\section{Slit permeability with viscous interfacial water layers}

\subsection{Premises and conventions}

A slit is bounded by two parallel solid walls a distance $w$ apart. If the walls carry a lining, $w$ is the open distance between the lined surfaces. The coordinate $x$ runs along the slit and $y$ runs across it, with $y=0$ at the mid-plane and the walls at $y=\pm h$, where $h=w/2$. All flows are volumes per unit time and per unit breadth of the slit. The premises are as follows.

\begin{enumerate}
\item The liquid is an incompressible Newtonian continuum with a viscosity that depends on $y$. In a layer of thickness $a$ at each wall the viscosity is $\mu_s$, and in the core between the layers it is $\mu$, with $0<a<w/2$. The half-width of the core is $c=h-a$.
\item The flow is parallel to the walls, with velocity $u(y)$ along $x$. Inertia and gravity are left out of the momentum balance.
\item The liquid does not slip at the solid. Velocity and shear stress are continuous where layer and core meet.
\item The layers have the same thickness and viscosity along the whole wetted length, and liquid entering a layer does not change its volume.
\end{enumerate}

Two dimensionless numbers describe the layers:
\begin{equation}
\lambda=\frac{2a}{w}=\frac{a}{h},\qquad r=\frac{\mu}{\mu_s}.
\label{eq:numbers}
\end{equation}
The first is the fraction of the slit volume that the layers occupy. The second is below 1 when the layers are more viscous than the core.

The permeability $k$ is defined with the viscosity $\mu$ of the core liquid, so that the mean velocity over the full width is
\begin{equation}
\frac{Q}{w}=-\frac{k}{\mu}\frac{dp}{dx}.
\label{eq:darcy}
\end{equation}
With this convention the effect of the layers appears in $k$, while $\mu$ keeps its bulk value.

\subsection{Shear stress and velocity}

For parallel flow the momentum balance across the slit gives $\partial p/\partial y=0$, so the pressure depends on $x$ but not on $y$. Write $G=-dp/dx$. The balance along the slit is
\begin{equation}
\frac{d\tau}{dy}=-G,\qquad \tau=\mu(y)\frac{du}{dy}.
\label{eq:momentum}
\end{equation}
Integration gives $\tau=-Gy+C$. The viscosity profile and the wall conditions are symmetric about $y=0$, so $u$ is even and its slope vanishes at the mid-plane. Hence $C=0$ and
\begin{equation}
\tau=-Gy .
\label{eq:stress}
\end{equation}
The viscosity does not enter this result, so at a given pressure gradient the stress is the same with and without layers.

In the layer next to the upper wall, $c\le y\le h$, Eq.~(\ref{eq:stress}) reads $du/dy=-Gy/\mu_s$. Integrating from $y$ to the wall, where $u(h)=0$, gives
\begin{equation}
u_{\mathrm{layer}}(y)=\frac{G}{2\mu_s}\left(h^2-y^2\right).
\label{eq:ulayer}
\end{equation}
At the inner edge of the layer the velocity is therefore $G(h^2-c^2)/(2\mu_s)$. In the core, $0\le y\le c$, the slope is $du/dy=-Gy/\mu$. Integrating from $y$ to $c$ and matching the velocity at $y=c$ gives
\begin{equation}
u_{\mathrm{core}}(y)=\frac{G}{2\mu}\left(c^2-y^2\right)+\frac{G}{2\mu_s}\left(h^2-c^2\right).
\label{eq:ucore}
\end{equation}
The stress is $-Gc$ on both sides of $y=c$, so the second matching condition is also met. The lower half of the slit follows by symmetry.

\subsection{Flow through core and layers}

The flow carried inside the core is twice the integral of Eq.~(\ref{eq:ucore}) from 0 to $c$:
\begin{equation}
Q_{\mathrm{core}}=\frac{2Gc^3}{3\mu}+\frac{G}{\mu_s}\left(h^2c-c^3\right).
\label{eq:qcore}
\end{equation}
The flow carried inside the two layers is twice the integral of Eq.~(\ref{eq:ulayer}) from $c$ to $h$:
\begin{equation}
Q_{\mathrm{layer}}=\frac{G}{\mu_s}\left[h^2(h-c)-\frac{h^3-c^3}{3}\right]
=\frac{G}{\mu_s}\left(\frac{2h^3}{3}-h^2c+\frac{c^3}{3}\right).
\label{eq:qlayer}
\end{equation}
In the sum the terms in $h^2c$ cancel, and the terms in $c^3/\mu_s$ add to $-2c^3/3$. The total flow is
\begin{equation}
Q=\frac{2G}{3}\left(\frac{c^3}{\mu}+\frac{h^3-c^3}{\mu_s}\right).
\label{eq:qtotal}
\end{equation}

A slit of the same width filled with liquid of viscosity $\mu$ up to the walls has $c=h$. Its flow is
\begin{equation}
Q_0=\frac{2Gh^3}{3\mu}=\frac{Gw^3}{12\mu},
\label{eq:qzero}
\end{equation}
and Eq.~(\ref{eq:darcy}) then gives its permeability as $k_0=w^2/12$. Dividing Eq.~(\ref{eq:qtotal}) by Eq.~(\ref{eq:qzero}) and using $c/h=1-\lambda$ gives the flow relative to bulk liquid at the same pressure gradient:
\begin{equation}
\boxed{\;\Phi=\frac{Q}{Q_0}=\left(1-\frac{2a}{w}\right)^3+\frac{\mu}{\mu_s}\left[1-\left(1-\frac{2a}{w}\right)^3\right]\;}
\label{eq:phi}
\end{equation}
The permeability of the slit with layers is
\begin{equation}
k=\frac{w^2}{12}\,\Phi .
\label{eq:k}
\end{equation}
Equivalently, the slit conducts like one filled uniformly with a liquid of viscosity $\mu/\Phi$.

\subsection{Meaning of the two terms}

The two terms of $\Phi$ are not the flows inside core and layers. Their meaning follows from an integration by parts. Since $u$ is continuous and vanishes at the wall,
\begin{equation}
Q=2\int_0^h u\,dy=-2\int_0^h y\,\frac{du}{dy}\,dy=2G\int_0^h\frac{y^2}{\mu(y)}\,dy .
\label{eq:parts}
\end{equation}
Each sheet of liquid thus contributes to the total flow through its own shear, which also carries along all the liquid between it and the mid-plane. Its fluidity $1/\mu(y)$ enters with the weight $y^2$. One factor $y$ comes from the stress, and the other from the width of liquid carried along. The first term of Eq.~(\ref{eq:phi}) is the contribution of shear in the core, and the second is that of shear in the layers.

The flow inside the layers is smaller than the second term. With $c=h-a$, Eq.~(\ref{eq:qlayer}) becomes $Q_{\mathrm{layer}}=Ga^2(3h-a)/(3\mu_s)$, so that
\begin{equation}
\frac{Q_{\mathrm{layer}}}{Q_0}=\frac{r}{2}\,\lambda^2(3-\lambda).
\label{eq:layershare}
\end{equation}
The second term of $\Phi$ is $r(3\lambda-3\lambda^2+\lambda^3)$. It exceeds Eq.~(\ref{eq:layershare}) by $\tfrac{3}{2}r\lambda(1-\lambda)(2-\lambda)$, which is positive for $0<\lambda<1$. This difference is the flow inside the core that is due to the motion of the layers' inner edges.

The weight of the layers' fluidity in $\Phi$ is $1-(1-\lambda)^3$, whereas their volume fraction is $\lambda$. The difference,
\begin{equation}
1-(1-\lambda)^3-\lambda=\lambda(1-\lambda)(2-\lambda),
\label{eq:weight}
\end{equation}
is positive for $0<\lambda<1$. An average of the fluidity by volume would therefore give the layers too little weight.

\subsection{Limits, bounds and equivalent slip length}

For equal viscosities, $r=1$ and $\Phi=1$. For rigid layers, $\mu_s\to\infty$, the result becomes $(1-\lambda)^3$, the flow through a slit of width $w-2a$ relative to one of width $w$. When the layers meet at the mid-plane, $\lambda\to1$ and $\Phi\to\mu/\mu_s$, as required for a slit filled with liquid of viscosity $\mu_s$. Between these limits,
\begin{equation}
\frac{\partial\Phi}{\partial\lambda}=-3(1-r)(1-\lambda)^2 ,
\label{eq:slope}
\end{equation}
so for $\mu_s>\mu$ the flow falls steadily as the layers thicken.

This fall of the flow between the limits is plotted as $\Phi$ against $\lambda$, with the viscosity ratio held at $r=1/2$, $1/5$ and 0. Each curve starts at $\Phi=1$, drops most steeply while the layers are thin, and levels off at $\Phi=r$ where they meet at the mid-plane.

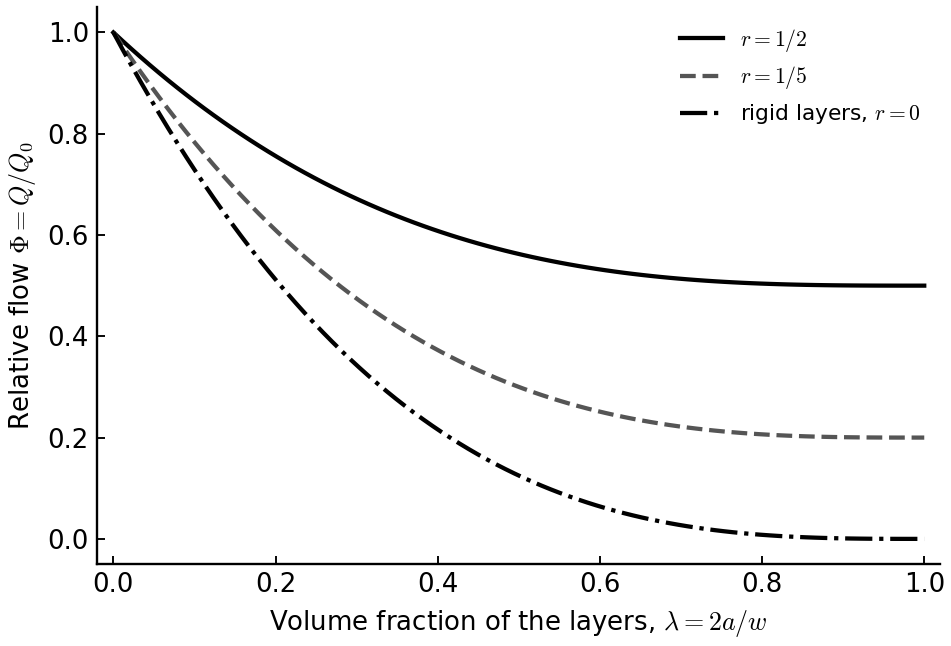

A single value of $\Phi$ does not fix both $a$ and $\mu_s$, but it does bound $a$. The second term of Eq.~(\ref{eq:phi}) is positive, hence $\Phi>(1-\lambda)^3$ and
\begin{equation}
a>\frac{w}{2}\left(1-\Phi^{1/3}\right).
\label{eq:bound}
\end{equation}
The right-hand side is the thickness that rigid layers would need to produce the same $\Phi$.

The reduction can also be expressed as a slip length. Let a liquid of uniform viscosity $\mu$ fill the slit and obey the Navier condition, in which the wall velocity is $b$ times the magnitude of the shear rate at the wall. That shear rate is $Gh/\mu$, so a uniform velocity $bGh/\mu$ is added to the no-slip profile. The added flow is $2bGh^2/\mu$, and
\begin{equation}
\frac{Q}{Q_0}=1+\frac{6b}{w}.
\label{eq:slip}
\end{equation}
Setting this equal to $\Phi$ gives
\begin{equation}
b=-\frac{w}{6}(1-\Phi)=-\left(1-\frac{\mu}{\mu_s}\right)\left(a-\frac{2a^2}{w}+\frac{4a^3}{3w^2}\right).
\label{eq:beq}
\end{equation}
For $\mu_s>\mu$ the equivalent slip length is negative. It tends to $-a(1-\mu/\mu_s)$ as $a/w\to0$. At finite $a/w$ it depends on $w$, so the same wall layer has different equivalent slip lengths in slits of different width.

\subsection{Capillary filling}

Let the slit be dry at first and open at $x=0$ to a reservoir whose pressure equals that of the gas ahead of the liquid. The liquid fills the full width $w$ up to a meniscus at $x=L(t)$, and the layers form as soon as the meniscus has passed. The meniscus keeps its shape. Viscous losses in the gas, at the entrance and near the meniscus are left out, as is evaporation. The flow at each instant is taken as the steady flow for the current pressure gradient.

The pressure in the liquid at the meniscus lies below that of the gas by the capillary pressure $P_c$. For surface tension $\gamma$ and contact angle $\theta<90^\circ$, the meniscus is a circular arc of radius $w/(2\cos\theta)$, and the Young--Laplace law gives
\begin{equation}
P_c=\frac{2\gamma\cos\theta}{w}.
\label{eq:pc}
\end{equation}

Since the liquid is incompressible, $Q$ is the same at every $x$ between 0 and $L$. The permeability is uniform, so by Eq.~(\ref{eq:darcy}) the pressure gradient is uniform too, and $G=P_c/L$. A meniscus of fixed shape advances at the mean velocity $Q/w$. Therefore
\begin{equation}
\frac{dL}{dt}=\frac{Q}{w}=\frac{w^2\Phi}{12\mu}\,\frac{P_c}{L}.
\label{eq:front}
\end{equation}
Multiplying by $2L$ turns the left-hand side into $d(L^2)/dt$ and leaves a constant on the right. With $L(0)=0$,
\begin{equation}
L^2=Bt,\qquad B=\frac{w^2P_c}{6\mu}\,\Phi=B_0\Phi .
\label{eq:washburn}
\end{equation}
Here $B_0$ is the coefficient without layers. The Washburn coefficient, defined as $B=L^2/t$, thus changes by the same factor $\Phi$ as the permeability when $P_c$, $w$ and $\mu$ are fixed. If the coefficient is instead defined as $L/\sqrt t=\sqrt B$, it changes by $\sqrt\Phi$. The time to fill a given length changes by $1/\Phi$.

\subsection{Illustration: water in an alumina-lined slit}

Consider a model of water in an alumina-lined slit with an open width of 4 nm and a length of 0.01 mm. The parameters of the liquid and its layers are assumed: a core viscosity of 0.001 Pa s, a layer viscosity of 0.005 Pa s, a layer thickness of 0.5 nm on each wall, a surface tension of 0.07 N/m and a contact-angle cosine of 0.9. The results below belong to this model.

The layers occupy a fraction $\lambda=$ 0.250 of the slit, and the viscosity ratio is $r=$ 0.200. The first term of Eq.~(\ref{eq:phi}) is 0.422 and the second is 0.116. Their sum is
\begin{center}
$\Phi=$ 0.537.
\end{center}
The weight of the layers' fluidity is 0.578, more than twice their volume fraction. The flow inside the layers, from Eq.~(\ref{eq:layershare}), is 0.0172 of $Q_0$. The equivalent slip length is −0.308 nm. Were $\Phi$ known but not the layer, Eq.~(\ref{eq:bound}) would require a thickness above 0.374 nm, which the assumed thickness satisfies.

Equation~(\ref{eq:pc}) gives a capillary pressure of 3.15 × 10⁷ Pa, the same with and without layers. Equations~(\ref{eq:k}) and (\ref{eq:washburn}) then give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Without layers & With layers\\
\hline
Permeability (nm$^2$) & 1.33 & 0.717\\
Washburn coefficient $L^2/t$ (m$^2$/s) & 8.40 × 10⁻⁸ & 4.51 × 10⁻⁸\\
Time to fill the slit (s) & 0.00119 & 0.00221\\
\hline
\end{tabular}
\end{center}

The layers lengthen the filling time by the factor $1/\Phi=$ 1.86. At equal times before the slit is full, the front with layers has travelled $\sqrt\Phi=$ 0.733 of the distance reached without them.